# Energy of an electron scattered by a screened impurity

## Problem

A point impurity in a copper line is modelled by one spinless, nonrelativistic electron in an infinite uniform medium, with a fixed Yukawa centre at the origin:

$$H_0=\frac{p^2}{2m},\qquad H=H_0+V,\qquad V(r)=g\,\frac{e^{-r/\lambda}}{r}.$$

Energies are measured from the band bottom. The following parameters are assumed, so the results belong to the model and not to copper itself:

- The mass $m$ is the free-electron mass, so $\hbar^2/2m$ = 0.0381 eV nm².
- The impurity has charge $-e$ and repels the electron, with $g=e^2/4\pi\varepsilon_0$ = 1.44 eV nm.
- The screening length is $\lambda$ = 0.05 nm.
- The Fermi energy is $E_0=\hbar^2k_0^2/2m$ = 7 eV.

Long before the collision the electron follows the free motion $\varphi_t=e^{-iH_0t/\hbar}\varphi$. The state $\varphi$ is called its incoming asymptote. It is the s wave

$$\varphi=\frac{u_0(r)}{\sqrt{4\pi}\,r},\qquad u_0(r)=N\sin(k_0r)\,e^{-r^2/4\sigma^2},$$

with $\sigma$ = 0.5 nm and $N$ fixed by $\int_0^\infty|u_0|^2dr=1$.

The Møller operators are defined, in our sign convention, by

$$\Omega_\pm=\lim_{t\to\mp\infty}\Omega(t),\qquad \Omega(t)=e^{iHt/\hbar}e^{-iH_0t/\hbar}.$$

The limits are strong: $\|\Omega(t)\varphi-\Omega_\pm\varphi\|\to0$ for each square-integrable $\varphi$, where $\|\varphi\|^2=\int|\varphi|^2d^3r$.

1. Show that the limits exist.
2. Derive $\Omega_\pm^\dagger\Omega_\pm=1$ and $H\Omega_\pm=\Omega_\pm H_0$, and show that $S=\Omega_-^\dagger\Omega_+$ commutes with $H_0$.
3. For the full state $\Psi=\Omega_+\varphi$, find the mean energy, its standard deviation, and the probability of an energy between $E_1$ = 6 eV and $E_2$ = 8 eV.
4. Follow the approach to this mean and standard deviation at finite $t$.

## Solution

### 1. The limits exist

The potential is square-integrable:

$$\|V\|^2=4\pi g^2\int_0^\infty e^{-2r/\lambda}dr=2\pi g^2\lambda,$$

which is 0.651 eV² nm³. By the Kato–Rellich theorem, $H$ is then self-adjoint on the domain of $H_0$, so $\Omega(t)$ is unitary.

For a smooth, rapidly decreasing $\varphi$, differentiation gives

$$\frac{d}{dt}\Omega(t)\varphi=\frac{i}{\hbar}\,e^{iHt/\hbar}\,V\varphi_t .$$

The free propagator in three dimensions has modulus $(m/2\pi\hbar|t|)^{3/2}$. Hence $|\varphi_t|\le(m/2\pi\hbar|t|)^{3/2}\|\varphi\|_1$ at every point, with $\|\varphi\|_1=\int|\varphi|\,d^3r$. For two times of the same sign with $|t_2|>|t_1|$,

$$\|\Omega(t_2)\varphi-\Omega(t_1)\varphi\|\le\frac1\hbar\left|\int_{t_1}^{t_2}\|V\varphi_t\|\,dt\right|\le\frac{2\|V\|\,\|\varphi\|_1}{\hbar\,|t_1|^{1/2}}\left(\frac{m}{2\pi\hbar}\right)^{3/2}.$$

The right side vanishes as $|t_1|\to\infty$, so $\Omega(t)\varphi$ converges by the Cauchy criterion. Any square-integrable state can be approximated in norm by such smooth states, and $\Omega(t)$ preserves the norm of the error. The limits therefore exist for all states.

Unitarity also gives

$$\|e^{-iHt/\hbar}\Psi-\varphi_t\|=\|\Omega_+\varphi-\Omega(t)\varphi\|\to0\qquad(t\to-\infty).$$

Thus $\Psi$ is the state at $t=0$ of the electron that arrived as the free packet $\varphi_t$.

### 2. Isometry and intertwining

Strong convergence implies convergence of norms, so

$$\|\Omega_\pm\varphi\|=\lim_{t\to\mp\infty}\|\Omega(t)\varphi\|=\|\varphi\|.$$

The polarization identity expresses inner products through norms, so inner products are preserved too. This is the **isometry**:

$$\Omega_\pm^\dagger\Omega_\pm=1.\tag{1}$$

For a fixed time $t'$, regrouping the exponentials gives

$$e^{-iHt'/\hbar}\,\Omega(t)=\Omega(t-t')\,e^{-iH_0t'/\hbar}.$$

As $t\to\mp\infty$, both $\Omega(t)$ and $\Omega(t-t')$ tend to $\Omega_\pm$. The result is the **intertwining relation**:

$$e^{-iHt'/\hbar}\,\Omega_\pm=\Omega_\pm\,e^{-iH_0t'/\hbar}.\tag{2}$$

Differentiating at $t'=0$, on states in the domain of $H_0$, gives $H\Omega_\pm=\Omega_\pm H_0$.

By the spectral theorem, a matrix element of either side of (2) is the Fourier transform of a distribution over energy. Equal transforms have equal distributions, so for every bounded Borel function $f$,

$$f(H)\,\Omega_\pm=\Omega_\pm f(H_0).\tag{3}$$

The adjoint of (2), with $t'$ replaced by $-t'$, reads $\Omega_\pm^\dagger e^{-iHt'/\hbar}=e^{-iH_0t'/\hbar}\Omega_\pm^\dagger$. Therefore

$$S\,e^{-iH_0t'/\hbar}=\Omega_-^\dagger e^{-iHt'/\hbar}\Omega_+=e^{-iH_0t'/\hbar}S,$$

which is $[S,H_0]=0$.

### 3. The energy distribution

Equations (3) and (1) together give

$$\langle\Psi|f(H)|\Psi\rangle=\langle\varphi|\Omega_+^\dagger\Omega_+f(H_0)|\varphi\rangle=\langle\varphi|f(H_0)|\varphi\rangle.\tag{4}$$

Choose $f$ equal to 1 inside an energy window and 0 outside. Equation (4) then says that **the total-energy distribution of the full state equals the kinetic-energy distribution of its asymptote**. The calculation reduces to one for a free packet.

Normalization gives

$$N^2=\frac{2\sqrt{2/\pi}}{\sigma(1-q)},\qquad q=e^{-2k_0^2\sigma^2}.$$

The free s waves $\sqrt{2/\pi}\,\sin kr$, with $k>0$, have energy $E=\hbar^2k^2/2m$. The amplitude of the packet in this basis is

$$a(k)=\sqrt{\frac{2}{\pi}}\int_0^\infty u_0\sin(kr)\,dr=\frac{N\sigma}{\sqrt2}\left[e^{-\sigma^2(k-k_0)^2}-e^{-\sigma^2(k+k_0)^2}\right].$$

Let $n(k)=e^{-k^2/2s^2}/(\sqrt{2\pi}\,s)$ be the normal density of width $s=1/2\sigma$. Then

$$|a(k)|^2=\frac{n(k-k_0)+n(k+k_0)-2q\,n(k)}{1-q}.$$

The data give $k_0$ = 13.55 nm⁻¹, $s$ = 1 nm⁻¹ and $q$ = 1.3 × 10⁻⁴⁰. For $k>0$ we have $n(k+k_0)\le q\,n(k)$, which also bounds the tail of $n(k-k_0)$ at negative $k$. Dropping terms of order $q$ leaves a normal distribution centred on $k_0$, with

$$\langle k^2\rangle=k_0^2+s^2,\qquad\langle k^4\rangle=k_0^4+6k_0^2s^2+3s^4.$$

Define $\epsilon=\hbar^2s^2/2m$, which is 0.0381 eV. The mean energy and its standard deviation are

$$\bar E=E_0+\epsilon,\qquad\Delta E=\sqrt{4E_0\epsilon+2\epsilon^2}.\tag{5}$$

Their values are $\bar E$ = **7.038 eV** and $\Delta E$ = **1.034 eV**.

The window edges $k_j=k_0\sqrt{E_j/E_0}$ are $k_1$ = 12.55 nm⁻¹ and $k_2$ = 14.49 nm⁻¹. The probability of an energy between them is

$$P=\frac{1}{2}\left[\operatorname{erf}\frac{k_2-k_0}{s\sqrt{2}}-\operatorname{erf}\frac{k_1-k_0}{s\sqrt{2}}\right],$$

which gives $P$ = **0.668**. None of these three results depends on $g$ or $\lambda$.

How is the total energy of the full state $\Psi$ spread about its mean? The plot shows the density $dP/dE=|a(k)|^2\,dk/dE$ for $E_0$ = 7 eV and $\sigma$ = 0.5 nm, which by (4) is also the kinetic-energy density of the asymptote $\varphi$. It is a single, nearly symmetric peak, and the window edges $E_1$ and $E_2$ lie about one standard deviation on either side of $\bar E$, enclosing the area $P$ = 0.668.

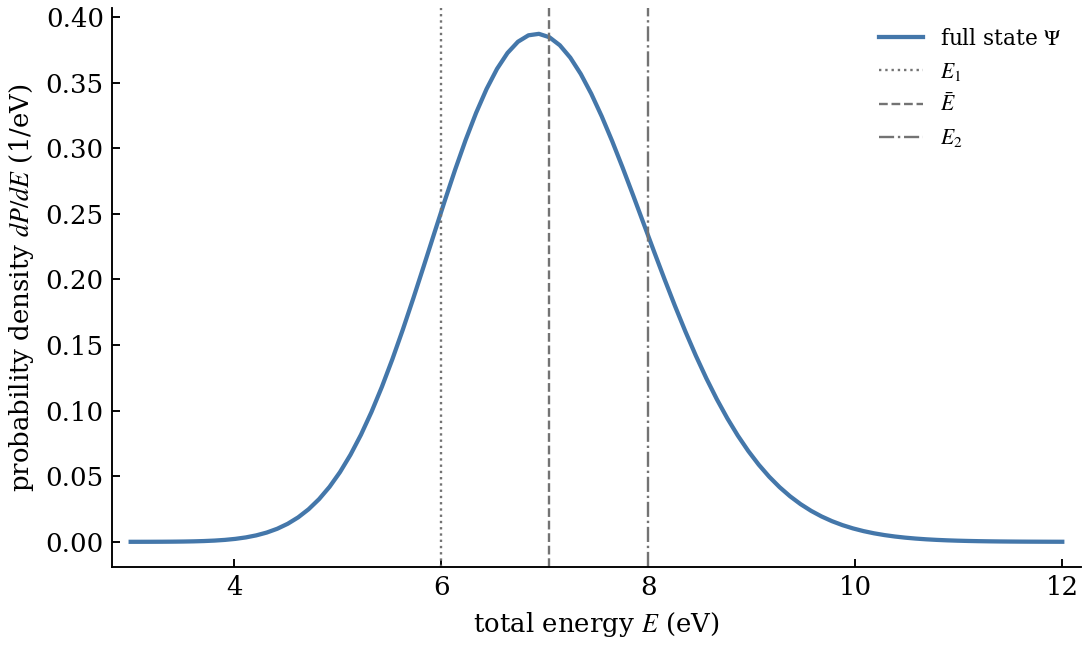

### 4. Approach to the limit

Consider the state $\Omega(t)\varphi$ at finite negative $t$. Since $H$ commutes with $e^{iHt/\hbar}$, this state has the same moments of $H$ as $\varphi_t$. The radial function of $\varphi_t$ solves $i\hbar\,\partial_tu_t=H_0u_t$, with $H_0u_t=-(\hbar^2/2m)\,\partial_r^2u_t$. Substitution confirms the solution

$$u_t(r)=\frac{N}{\sqrt w}\exp\left[-\frac{r^2/4\sigma^2+ik_0^2\sigma^2\tau}{w}\right]\sin\frac{k_0r}{w},$$

where $w=1+i\tau$ and $\tau=t/t_0$. The time scale is $t_0=2\sigma^2m/\hbar$ = 4.32 fs, and the group velocity is $v_0=\hbar k_0/m$ = 1.57 nm/fs.

Free motion conserves the moments of $H_0$, so

$$\langle H\rangle_t=\bar E+\int_0^\infty V|u_t|^2dr,$$

$$\|H\varphi_t\|^2=\bar E^2+\Delta E^2+\int_0^\infty\left[2\operatorname{Re}(u_t^*VH_0u_t)+V^2|u_t|^2\right]dr.$$

The standard deviation is $\Delta_t=(\|H\varphi_t\|^2-\langle H\rangle_t^2)^{1/2}$. The amount by which intertwining fails at finite time is

$$R_t=\|H\Omega(t)\varphi-\Omega(t)H_0\varphi\|=\|V\varphi_t\|.$$

Numerical integration over $r$ gives the first five rows below, and the last row is the limit (5).

| $t$ (fs) | $-v_0t$ (nm) | $\langle H\rangle_t$ (eV) | $\Delta_t$ (eV) | $R_t$ (eV) |
|---|---|---|---|---|
| 0 | 0 | 8.224 | 5.324 | 5.3 |
| −0.5 | 0.78 | 7.390 | 3.020 | 2.9 |
| −1 | 1.57 | 7.049 | 1.139 | 0.50 |
| −1.5 | 2.35 | 7.038 | 1.035 | 0.035 |
| −2 | 3.14 | 7.038 | 1.034 | 0.0014 |
| $-\infty$ | $\infty$ | 7.038 | 1.034 | 0 |

The first row describes $\varphi$ placed directly on the impurity. Its mean energy exceeds $\bar E$ by 1.19 eV, and its standard deviation is 5.1 times $\Delta E$. A packet launched at $t$ = −2 fs reproduces both values in (5) to better than one part in a thousand.

The electron that arrives from far away keeps the mean total energy $\bar E$ throughout the collision. Since $V>0$, its mean kinetic energy, $\bar E-\langle\Psi|V|\Psi\rangle$ at $t=0$, lies below that of its asymptote by the potential energy it has gained.